Dear colleague,

When the stiffness axes of a vibratory gyroscope are turned away from its drive axis, the springs push the proof mass sideways even though the chip is at rest. I derive below the rotation rate that would push equally hard, which I call the equivalent quadrature rate, and then the part of it that a phase error of your demodulator passes to the rate output. For equal modal masses, a tilt $\theta$, a drive at or between the principal frequencies, and a split $d$ of the principal angular frequencies that is small compared with the drive frequency, the two come out to leading order as $(d/2)\sin 2\theta$ and $(d/2)\sin 2\theta\,\sin p$, where $p$ is the phase error. I shall keep the signs and the correction for a finite split, so that you can compare each step with your own conventions.

## 1. Premises and conventions

Fix right-handed axes $x,y,z$ to the chip. The drive axis is $x$, the sense axis is $y$, and the rotation rate $\Omega$ is positive for counterclockwise rotation seen from positive $z$. A dot denotes a derivative with respect to the time $t$. My premises are these.

1. One rigid proof mass $m$ translates in the $xy$ plane without turning relative to the chip. The modal mass is therefore the same for motion along $x$ and along $y$.
2. The suspension is linear and conservative. Its potential energy is a positive definite quadratic form in the displacements $x$ and $y$ from the rest position.
3. The damping force is $-m\gamma$ times the velocity relative to the chip, with the same constant $\gamma>0$ in every direction.
4. The chip turns at a constant rate $\Omega$ about the $z$ axis through the rest position, and that point does not accelerate. The driven response is wanted to first order in $\Omega$.
5. The drive force acts along $x$, and a controller adjusts it so that $x=X\cos\omega t$, with constant amplitude $X>0$ and constant angular frequency $\omega$. No actuator force acts along $y$.
6. The pickoff responds linearly to $y$ and does not respond to $x$ or to the drive signal. At the frequency $\omega$ it has a gain $G>0$ and a phase lag $\delta_e$. Its output is read in the steady state.

By premise 2 the stiffness matrix is real and symmetric, so the spectral theorem gives it two perpendicular principal axes with positive stiffnesses. I write these stiffnesses as $m\omega_1^2$ and $m\omega_2^2$. Because the mass is the same in every direction, $\omega_1$ and $\omega_2$ are the angular frequencies of the undamped normal modes of the chip at rest, and the modes vibrate along the principal axes.

Let axis 1 be the principal axis nearer to the drive axis, and let $\theta$ be the angle from $x$ to axis 1, counted counterclockwise, so that $|\theta|\le\pi/4$. Define the split and the mean frequency by

$$
d=\omega_2-\omega_1,\qquad \bar\omega=\frac{\omega_1+\omega_2}{2}. \tag{1}
$$

The split carries a sign and is an angular frequency. If you read a separation $\Delta f=f_2-f_1$ in hertz from a spectrum, then $d=2\pi\,\Delta f$. Angles in the formulas are in radians, and rates are in radians per second.

## 2. The cross stiffness produced by a tilt

The displacements along the principal axes are the projections of $(x,y)$ on the unit vectors $(\cos\theta,\sin\theta)$ and $(-\sin\theta,\cos\theta)$:

$$
q_1=x\cos\theta+y\sin\theta,\qquad q_2=-x\sin\theta+y\cos\theta. \tag{2}
$$

In these coordinates the potential energy has no mixed term, $U=\tfrac12 m(\omega_1^2q_1^2+\omega_2^2q_2^2)$. Insert (2), expand the squares, and collect the result in the form

$$
U=\tfrac12k_{xx}x^2+k_{xy}\,xy+\tfrac12k_{yy}y^2 .
$$

Comparing the coefficients of $x^2$, $y^2$ and $xy$ gives

$$
\begin{aligned}
k_{xx}&=m(\omega_1^2\cos^2\theta+\omega_2^2\sin^2\theta),\\
k_{yy}&=m(\omega_1^2\sin^2\theta+\omega_2^2\cos^2\theta),\\
k_{xy}&=m(\omega_1^2-\omega_2^2)\sin\theta\cos\theta .
\end{aligned} \tag{3}
$$

The difference of squares factors as $\omega_2^2-\omega_1^2=2\bar\omega d$, and $2\sin\theta\cos\theta=\sin2\theta$. The cross stiffness is therefore

$$
k_{xy}=-m\,\bar\omega\,d\,\sin 2\theta. \tag{4}
$$

No expansion in the tilt or in the split has been made. The cross stiffness needs both: it vanishes when the axes are aligned, and it vanishes when the two principal stiffnesses are equal, since every direction is then a principal direction. For later use I define $\omega_x^2=k_{xx}/m$ and $\omega_y^2=k_{yy}/m$.

## 3. The equation of the sense motion

The unit vectors of the chip turn with it, so that $\dot{\mathbf e}_x=\Omega\,\mathbf e_y$ and $\dot{\mathbf e}_y=-\Omega\,\mathbf e_x$. Differentiating the position $x\,\mathbf e_x+y\,\mathbf e_y$ gives the velocity in the inertial frame,

$$
\mathbf v=(\dot x-\Omega y)\,\mathbf e_x+(\dot y+\Omega x)\,\mathbf e_y .
$$

A second differentiation, with $\Omega$ constant, gives the acceleration,

$$
\mathbf a=(\ddot x-2\Omega\dot y-\Omega^2x)\,\mathbf e_x+(\ddot y+2\Omega\dot x-\Omega^2y)\,\mathbf e_y .
$$

Newton's second law equates $m\mathbf a$ to the sum of the spring force $-\nabla U$, the damping force and the drive force $F(t)\,\mathbf e_x$. After division by $m$ its two components are

$$
\begin{aligned}
\ddot x+\gamma\dot x+(\omega_x^2-\Omega^2)x&=2\Omega\dot y-\frac{k_{xy}}{m}y+\frac{F}{m},\\
\ddot y+\gamma\dot y+(\omega_y^2-\Omega^2)y&=-2\Omega\dot x-\frac{k_{xy}}{m}x .
\end{aligned} \tag{5}
$$

Under premise 5 the function $x(t)$ is prescribed. The second equation then determines $y(t)$, and the first tells us what force the controller has to supply. The reaction of the sense motion on the drive motion is contained in that force, so I do not have to discard it.

The centrifugal term replaces $\omega_y^2$ by $\omega_y^2-\Omega^2$. This change and its first derivative with respect to $\Omega$ both vanish at $\Omega=0$. It therefore affects neither the output at zero rate nor the slope of the output there, and I drop it in accordance with premise 4. What remains is

$$
\ddot y+\gamma\dot y+\omega_y^2y=-2\Omega\dot x-\frac{k_{xy}}{m}x. \tag{6}
$$

The sense coordinate is a damped oscillator driven by two forces. The Coriolis force follows the drive velocity, and the force of the cross stiffness follows the drive displacement.

## 4. The equivalent quadrature rate

With $x=X\cos\omega t$ the drive velocity is $\dot x=-\omega X\sin\omega t$. The right side of (6) becomes

$$
2\omega X\,\Omega\sin\omega t-\frac{k_{xy}}{m}X\cos\omega t .
$$

The two terms are a quarter of a period apart, which is what the word quadrature means here. Taking the factor $2\omega X$ out of both, I write

$$
\ddot y+\gamma\dot y+\omega_y^2y=2\omega X\left(\Omega\sin\omega t+\Omega_q\cos\omega t\right), \tag{7}
$$

where

$$
\Omega_q=-\frac{k_{xy}}{2\omega m}. \tag{8}
$$

Equation (8) defines the equivalent quadrature rate. Its magnitude is the rotation rate whose Coriolis force has the same amplitude as the force of the cross stiffness. Its sign is fixed by the way the cosine stands in (7).

Now insert (4). The mass cancels, and we have

$$
\Omega_q=\frac{\bar\omega}{\omega}\,\frac d2\,\sin2\theta. \tag{9}
$$

The drive amplitude is absent because both forces are proportional to it. Driving harder therefore raises the rate signal and the quadrature signal in the same proportion and leaves $\Omega_q$ as it was. The damping is absent because (9) compares two forces, before the sense oscillator has responded to either.

The factor $\bar\omega/\omega$ is easy to bound. If the drive frequency lies anywhere in the closed interval between the two principal frequencies, then $|\bar\omega-\omega|\le|d|/2$, and the factor differs from 1 by at most $|d|/(2\omega)$. If you drive at the frequency of mode 1, so that $\omega=\omega_1$, then $\bar\omega=\omega_1+d/2$ and

$$
\Omega_q=\left(1+\frac{d}{2\omega_1}\right)\frac d2\,\sin2\theta. \tag{10}
$$

To leading order in $d/\omega$, for any drive frequency in that interval,

$$
|\Omega_q|\simeq\left|\frac d2\,\sin2\theta\right|=\pi\,|\Delta f\,\sin2\theta|. \tag{11}
$$

For a small tilt, $\sin2\theta\simeq2\theta$ reduces this further to $|\Omega_q|\simeq|\theta d|$. In this last form the angle appears linearly on both sides, so a tilt in degrees multiplied by $2\pi\Delta f$ gives the rate in degrees per second.

## 5. The signal at the pickoff

To follow the two forces to the output, define a positive quantity $D$ and a mechanical phase lag $\delta$, with $0<\delta<\pi$, by

$$
D=\sqrt{(\omega_y^2-\omega^2)^2+\gamma^2\omega^2},\qquad
\cos\delta=\frac{\omega_y^2-\omega^2}{D},\qquad
\sin\delta=\frac{\gamma\omega}{D}. \tag{12}
$$

Apply the left side of (7) to the trial function $\sin(\omega t+\chi-\delta)$, where $\chi$ is any constant phase. The result is

$$
(\omega_y^2-\omega^2)\sin(\omega t+\chi-\delta)+\gamma\omega\cos(\omega t+\chi-\delta)=D\sin(\omega t+\chi),
$$

by (12) and the addition theorem for the sine. Thus a sinusoidal force per unit mass at the frequency $\omega$ produces a displacement that is divided by $D$ and lags by $\delta$, whatever the phase of that force may be. Take $\chi=0$ for the Coriolis term and $\chi=\pi/2$ for the quadrature term, and add the two responses:

$$
y=\frac{2\omega X}{D}\left[\Omega\sin(\omega t-\delta)+\Omega_q\cos(\omega t-\delta)\right]. \tag{13}
$$

The solutions of the homogeneous equation decay, because $\gamma$ and $\omega_y^2$ are positive, so (13) is the steady state. By premise 6 the pickoff multiplies it by $G$ and adds its own lag. Its output is

$$
V=S\left(\Omega\sin\psi+\Omega_q\cos\psi\right),\qquad
\psi=\omega t-\delta-\delta_e,\qquad
S=\frac{2\omega XG}{D}. \tag{14}
$$

Both forces have passed through the same linear system at the same frequency. Their amplitude ratio and their separation by a quarter period are therefore preserved. The rate $\Omega_q$, which I defined by comparing forces, is equally the rate you find by comparing signal amplitudes, whether or not the sense oscillator is driven at its resonance.

## 6. Demodulation with a phase error

I model your demodulator as a multiplication by a reference, followed by an average over one drive period, which I denote by angle brackets. The reference that matches the rate signal in (14) is $2\sin\psi$. Let the actual reference be $2\sin(\psi+p)$. This defines the phase error $p$, positive when the reference leads the rate signal, and I take $|p|<\pi/2$. Note that $p$ is measured from the phase of the rate signal at the demodulator, after both lags. A reference that comes early by a time $\tau$ has $p=\omega\tau$.

The product formulas for sines and cosines give

$$
\begin{aligned}
2\sin\psi\,\sin(\psi+p)&=\cos p-\cos(2\psi+p),\\
2\cos\psi\,\sin(\psi+p)&=\sin p+\sin(2\psi+p).
\end{aligned}
$$

The terms containing $2\psi$ go through two whole cycles in one drive period and average to zero. The rate channel therefore delivers

$$
V_I=2\langle V\sin(\psi+p)\rangle=S\left(\Omega\cos p+\Omega_q\sin p\right). \tag{15}
$$

A second channel, with its reference advanced by a quarter period, uses the averages $\langle2\sin\psi\cos(\psi+p)\rangle=-\sin p$ and $\langle2\cos\psi\cos(\psi+p)\rangle=\cos p$. It delivers

$$
V_Q=2\langle V\cos(\psi+p)\rangle=S\left(\Omega_q\cos p-\Omega\sin p\right). \tag{16}
$$

The phase error thus rotates the pair $(\Omega,\Omega_q)$ through the angle $p$. At $p=0$ the two channels separate rate and quadrature completely, and the cross stiffness contributes nothing to the rate channel. At any other phase in our range each channel contains a part of the other quantity.

I define the bias $B$ as the output of the rate channel at $\Omega=0$, divided by the scale factor $S$ of the correctly phased instrument. From (15) and (9),

$$
B=\Omega_q\sin p=\frac{\bar\omega}{\omega}\,\frac d2\,\sin2\theta\,\sin p. \tag{17}
$$

To leading order in $d/\omega$, with the drive frequency in the interval used for (11), this is

$$
B\simeq\frac d2\,\sin2\theta\,\sin p. \tag{18}
$$

These are the results I announced. Equations (9) and (17) hold under premises 1 to 6 for any tilt and any split. The bias changes sign with the tilt, with the split and with the phase error. When all three are small and the drive frequency lies at or between the principal frequencies, (18) reduces to their product, $B\simeq\theta\,d\,p$.

Your calibration decides which scale factor you divide by. If you measure the slope of $V_I$ against $\Omega$ on a rate table with the phase error already present, (15) shows that you obtain $S\cos p$. The indicated rate is then $\Omega+\Omega_q\tan p$, and its bias is

$$
B_{\mathrm{cal}}=\Omega_q\tan p. \tag{19}
$$

The ratio of the two definitions is $B_{\mathrm{cal}}/B=1/\cos p=1+p^2/2+\dots$, so they agree to first order in the phase error.

## 7. Two checks from the normal modes

The first check tests the sign and size of the coupling. Put the chip at rest, drive it at $\omega=\omega_1$, and let $d\ne0$. From (3),

$$
\omega_y^2-\omega_1^2=(\omega_2^2-\omega_1^2)\cos^2\theta=2\bar\omega d\cos^2\theta. \tag{20}
$$

In the limit of vanishing damping, the steady solution of (6) is $y=-k_{xy}\,x/[m(\omega_y^2-\omega_1^2)]$. With (4) and (20) it becomes

$$
y=\frac{\bar\omega d\sin2\theta}{2\bar\omega d\cos^2\theta}\,x=x\tan\theta .
$$

The mass moves along principal axis 1, as an undamped motion at the frequency $\omega_1$ must. With damping restored, (12) gives $1/D=\cos\delta/(\omega_y^2-\omega_1^2)$, and the amplitude of the quadrature motion is

$$
Y_q=X\,|\tan\theta\,\cos\delta|. \tag{21}
$$

The second check shows directly why half the split appears. For this check remove the damping and the controller, keep the chip at rest, and release the mass from rest at $x=X$, $y=0$. By (2) the normal coordinates are $q_1=X\cos\theta\cos\omega_1t$ and $q_2=-X\sin\theta\cos\omega_2t$. Inverting (2) and writing $\omega_{1,2}=\bar\omega\mp d/2$, we find

$$
\begin{aligned}
x&=X\left[\cos\frac{dt}{2}\,\cos\bar\omega t+\cos2\theta\,\sin\frac{dt}{2}\,\sin\bar\omega t\right],\\
y&=X\sin2\theta\,\sin\frac{dt}{2}\,\sin\bar\omega t .
\end{aligned} \tag{22}
$$

At times with $|d|\,t\ll1$ the motion along $x$ follows $\cos\bar\omega t$. The motion along $y$ follows $\sin\bar\omega t$, with an envelope that starts from zero with the slope $X(d/2)\sin2\theta$.

Compare this with an undamped isotropic suspension of frequency $\omega_0$ on a turning chip. Its restoring force is central, so the mass can oscillate along a line fixed in the inertial frame. Seen from the chip, this motion is

$$
x=X\cos\Omega t\,\cos\omega_0t,\qquad y=-X\sin\Omega t\,\cos\omega_0t .
$$

Here the envelope of $y$ starts with a slope of magnitude $X|\Omega|$. The two initial slopes have equal magnitudes when $|\Omega|=|(d/2)\sin2\theta|$, which is (9) evaluated at the carrier frequency $\omega=\bar\omega$ of (22). The rotation produces a sense motion with the same carrier as the drive motion, whereas the tilt produces one shifted by a quarter period. We have recovered both the size of the quadrature rate and its phase without using the driven solution.

## 8. Consequences for your measurement

**Finding the phase error.** Differentiate (15) and (16) with respect to the applied rate at $\Omega=0$. The slopes are $S\cos p$ and $-S\sin p$, so

$$
\tan p=-\frac{\partial V_Q/\partial\Omega}{\partial V_I/\partial\Omega}. \tag{23}
$$

The square root of the sum of the squared slopes is $S$. With $p$ and $S$ known, the reading $V_Q=S\Omega_q\cos p$ at rest gives $\Omega_q$, and (17) then predicts the bias in the other channel.

**Stability of the bias.** For small changes $\Delta p$ and $\Delta\Omega_q$, the first-order change of (17) is

$$
\Delta B=\Omega_q\cos p\;\Delta p+\sin p\;\Delta\Omega_q. \tag{24}
$$

Trimming the phase to $p=0$ removes the bias and the second term, but it leaves the sensitivity to phase drift at its full value $\Omega_q$. Subtracting a stored offset does not change that sensitivity either. To keep $|B|$ within a limit $B_{\max}<|\Omega_q|$, you need

$$
|p|\le p_{\max}=\arcsin\frac{B_{\max}}{|\Omega_q|}. \tag{25}
$$

Alternatively, add to the suspension a cross stiffness that opposes $k_{xy}$. By (8), the rate $\Omega_q$, the bias and the sensitivity to phase drift then all shrink in proportion to the cross stiffness that remains.

**Tuning the sense stiffness.** Equation (11) is proportional to the split at a fixed tilt, but tuning does not hold the tilt fixed. Suppose you change $k_{yy}$ while keeping $k_{xx}$, $k_{xy}$, $m$ and $\omega$ constant. Equation (8) does not contain $k_{yy}$, so $\Omega_q$ stays the same. To see how this agrees with (9), rewrite (3) as

$$
\frac{k_{yy}-k_{xx}}{m}=2\bar\omega d\cos2\theta,\qquad -\frac{k_{xy}}{m}=\bar\omega d\sin2\theta .
$$

As the diagonal stiffnesses approach each other, the principal axes turn in such a way that $\bar\omega d\sin2\theta$ is constant. At $k_{yy}=k_{xx}$, with $k_{xy}\ne0$, the tilt has reached $|\theta|=\pi/4$. The principal stiffnesses are then $k_{xx}\pm|k_{xy}|$, and by (8) the split that remains has the magnitude

$$
d_{\mathrm{rem}}=\sqrt{\omega_x^2+2\omega|\Omega_q|}-\sqrt{\omega_x^2-2\omega|\Omega_q|}. \tag{26}
$$

To first order in $|\Omega_q|/\omega$, for a drive at $\omega_x$, this equals $2|\Omega_q|$. Matching the diagonal stiffnesses thus leaves the quadrature rate unchanged and displays it as a residual split.

**An uncompensated mechanical lag.** Let $d>0$ and $\omega=\omega_1$, so that by (20) the drive lies below the sense resonance and $\delta$ tends to zero with the damping. Suppose your reference allows for the electronic lag but treats $\delta$ as zero. It is then $2\sin(\omega t-\delta_e)=2\sin(\psi+\delta)$, so the phase error is $p=\delta$. Equations (12) and (20) give

$$
\tan\delta=\frac{\gamma\omega_1}{2\bar\omega d\cos^2\theta}. \tag{27}
$$

Insert this and (9) into (19):

$$
B_{\mathrm{cal}}=\frac{\bar\omega d\sin\theta\cos\theta}{\omega_1}\cdot\frac{\gamma\omega_1}{2\bar\omega d\cos^2\theta}=\frac\gamma2\tan\theta. \tag{28}
$$

The split has cancelled. At a fixed tilt and damping, a larger split raises the quadrature rate and lowers the tangent of the lag by the same factor.

## 9. A numerical illustration

Take a polysilicon gyroscope with an axis tilt of 0.01 degrees and a principal frequency split of 500 Hz, with $\omega_2>\omega_1$. I treat it as a model system that obeys premises 1 to 6. No material constant of polysilicon enters the formulas. For the model I assume a drive at $f_1=\omega_1/2\pi$ = 15000 Hz, a drive amplitude of 5000 nm, a quality factor $\omega_1/\gamma$ of 10000, a phase error of 0.1 degrees, and a bias limit of 10 degrees per hour. Every result that uses one of these assumed values is a result for the model.

The angular split is $d$ = 3142 rad/s. The leading-order formula (11) needs nothing beyond this split and the tilt, and it gives a quadrature rate of 0.548 rad/s, or 31.4 degrees per second. At the assumed drive frequency the factor $1+d/(2\omega_1)$ in (10) is 1.017, which brings $\Omega_q$ to 31.9 degrees per second.

By (21), this rate corresponds to a sideways amplitude of 0.873 nm. If you tuned $k_{yy}$ to equal $k_{xx}$, the quadrature rate would be unchanged, and (26) would leave a split $d_{\mathrm{rem}}/2\pi$ of 0.177 Hz.

Return to the untuned device. The assumed phase error is equivalent to a timing error of 18.5 ns, and it passes a fraction $\sin p$ = 0.00175 of the quadrature rate to the rate channel. The leading-order formula (18) gives a bias of 197 degrees per hour. The full formula (17) gives 0.0557 degrees per second, or 201 degrees per hour. Calibrating with the phase error present, as in (19), raises that value by a relative amount of 1.5 × 10⁻⁶.

If the phase error were instead the uncompensated mechanical lag, (27) would put it at 0.0845 degrees, and (28) would give a bias of 170 degrees per hour.

The bias is plotted against the split for both kinds of phase error, with the tilt held at 0.01 degrees, the drive at $f_1$ = 15000 Hz and the quality factor at 10000. At the fixed phase error of 0.1 degrees it grows nearly in proportion to the split, and the full formula (17) rises visibly above the leading order (18) only when $\Delta f$ becomes a sizable fraction of $f_1$. The bias (28) from the uncompensated lag does not depend on the split, and it is the larger of the two below about 420 Hz, where the lag exceeds the fixed phase error.

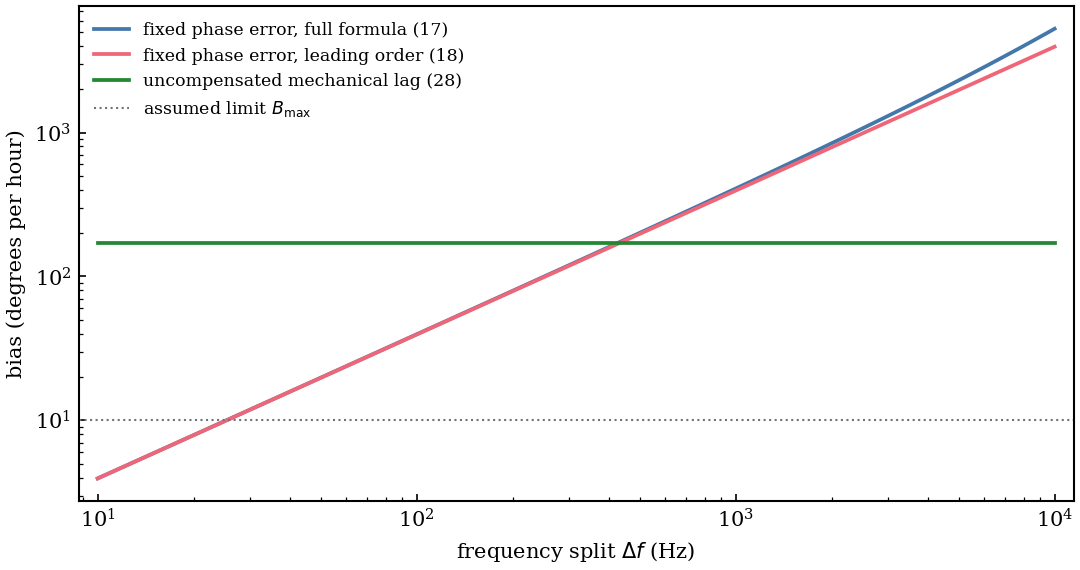

Both biases exceed the assumed limit of 10 degrees per hour. To meet that limit at the assumed phase error, you would have to reduce the cross stiffness to at most 5.0 percent of its value. To meet it with the cross stiffness left as it is, (25) requires you to hold the reference within 0.0050 degrees of the rate signal, which at this drive frequency is a timing tolerance of 0.92 ns.